\section*{Berendsen barostat: relaxation and stability}

\subsection*{Model}
Once per time step $\Delta t$, the barostat multiplies all lengths by
\begin{equation}
\mu=\left[1-\frac{\kappa_{\mathrm{in}}\Delta t}{\tau}(P_0-P)\right]^{1/3}.
\end{equation}
Here $P$ is the current pressure, $P_0$ the target, $\tau>0$ the coupling time and $\kappa_{\mathrm{in}}>0$ the compressibility you enter. We assume an isotropic sample at fixed temperature whose pressure follows its volume $V$ without lag or noise. Its true compressibility $\kappa=-V^{-1}(\partial V/\partial P)_T$ is positive and constant, so with $V_0=V(P_0)$
\begin{equation}
x\equiv\kappa(P-P_0)=-\ln(V/V_0).
\end{equation}

\subsection*{Dimensional analysis}
The five quantities $\Delta t$, $\tau$, $\kappa_{\mathrm{in}}$, $\kappa$ and $P-P_0$ involve two dimensions, time and pressure. They form three groups: $\Delta t/\tau$, $\kappa_{\mathrm{in}}/\kappa$ and $x$. Taking the logarithm of $V_{n+1}=\mu^3V_n$ merges the first two:
\begin{equation}\label{eq:map}
x_{n+1}=x_n-\ln(1+hx_n),\qquad
h=\frac{\Delta t}{\tau_{\mathrm{eff}}},\qquad
\tau_{\mathrm{eff}}=\tau\frac{\kappa}{\kappa_{\mathrm{in}}}.
\end{equation}
Doubling $\kappa_{\mathrm{in}}$ is therefore equivalent to halving $\tau$. As $\Delta t\to0$ at fixed $x$, $(x_{n+1}-x_n)/\Delta t\to-x/\tau_{\mathrm{eff}}$, that is,
\begin{equation}
\frac{dP}{dt}=\frac{P_0-P}{\tau_{\mathrm{eff}}}.
\end{equation}

\subsection*{Step size}
For $|hx_n|<1$, Eq.~\eqref{eq:map} expands to
\begin{equation}\label{eq:series}
x_{n+1}=(1-h)x_n+\tfrac12h^2x_n^2-\tfrac13h^3x_n^3+\dots
\end{equation}
Each step multiplies an infinitesimal offset by $1-h$. Linear asymptotic stability requires $|1-h|<1$, which gives the stable range and the decay time of $|x|$:
\begin{equation}
0<\frac{\Delta t}{\tau_{\mathrm{eff}}}<2,\qquad
\tau_{\mathrm d}=-\frac{\Delta t}{\ln|1-h|}.
\end{equation}
Expanding in each regime gives:
\begin{itemize}
\item For $h\ll1$, decay is monotonic and faster than in the continuum: $\tau_{\mathrm d}=\tau_{\mathrm{eff}}(1-h/2-h^2/12-\dots)$.
\item At $h=1$ the linear term vanishes and $x_{n+1}\simeq x_n^2/2$. Beyond this crossover, small offsets alternate in sign.
\item For $h=2-\epsilon$ with $0<\epsilon\ll1$, $\tau_{\mathrm d}=\Delta t\,(1/\epsilon-1/2+\dots)$, so stronger coupling slows relaxation.
\item At $h=2$, applying Eq.~\eqref{eq:series} twice gives $x_{n+2}=x_n-\tfrac83x_n^3+\dots$, a decay slower than exponential.
\item For $h>2$, small offsets grow. Their logarithm gains $\ln(h-1)$ per step, which becomes $\ln h-1/h-\dots$ for $h\gg1$.
\end{itemize}

A V-shaped minimum at $h=1$ separates monotonic from sign-alternating behavior in the plot of $|1-h|$, the factor by which one step scales the size of an infinitesimal offset. The continuum factor $e^{-h}$ agrees with it for $h\ll1$ but keeps falling as the coupling grows. The discrete factor instead rises again and crosses the stability limit of 1 at $h=2$, beyond which small offsets grow.

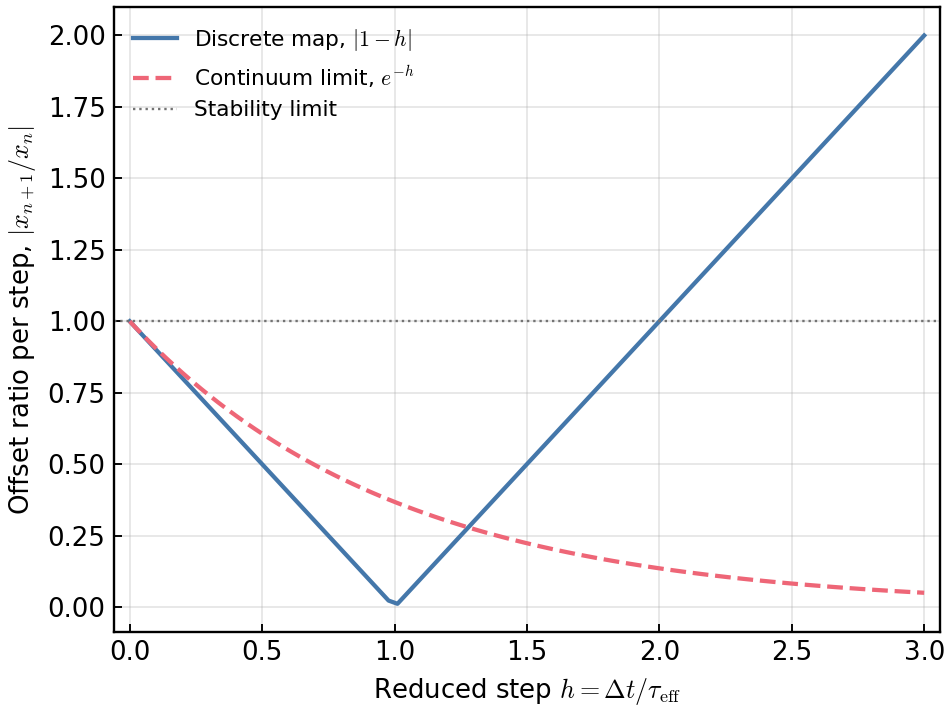

\subsection*{Amplitude}
The nonlinearity is controlled by
\begin{equation}
u=hx=\frac{P-P_0}{P_*},\qquad
P_*=\frac{\tau}{\kappa_{\mathrm{in}}\Delta t},
\end{equation}
which is independent of $\kappa$. The decrement of $x$ in one step is
\begin{equation}
\ln(1+u)=
\begin{cases}
u\,(1-u/2+\dots), & |u|\ll1,\\
\ln u+1/u-\dots, & u\gg1.
\end{cases}
\end{equation}
The response thus crosses over from linear to logarithmic near $P-P_0=P_*$. On the low-pressure side, the new volume shrinks to zero as $u\to-1$, so the map requires $P_0-P<P_*$.

\subsection*{Numbers}
Take $\tau=1$~ps and $\Delta t=2$~fs. A model liquid standing in for water has an assumed $\kappa$ of 0.5~GPa$^{-1}$, and a model amorphous gate oxide an assumed 0.025~GPa$^{-1}$. Both run with $\kappa_{\mathrm{in}}$ set to the liquid's value.

\begin{center}
\begin{tabular}{lcc}
 & Model liquid & Model oxide\\
\hline
$h$ & 0.00200 & 0.0400\\
$\tau_{\mathrm{eff}}$ (fs) & 1000.0 & 50.0\\
$\tau_{\mathrm d}$ (fs) & 999.0 & 49.0\\
Leading correction $h/2$ (\%) & 0.10 & 2.0\\
$\tau$ giving $h=1$ (fs) & 2.0 & 40.0\\
$\tau$ giving $h=2$ (fs) & 1.0 & 20.0
\end{tabular}
\end{center}

Both models relax monotonically, but reusing the liquid's input shortens the oxide's $\tau_{\mathrm{eff}}$ by a factor of 20. At these settings, exponential growth sets in when $\kappa_{\mathrm{in}}/\kappa$ exceeds $2\tau/\Delta t$, here 1000. The pressure scale $P_*$ is 1000~GPa. An offset of 100~MPa therefore gives an amplitude correction $u/2$ of 0.0050\,\%, smaller than the step-size correction in either model.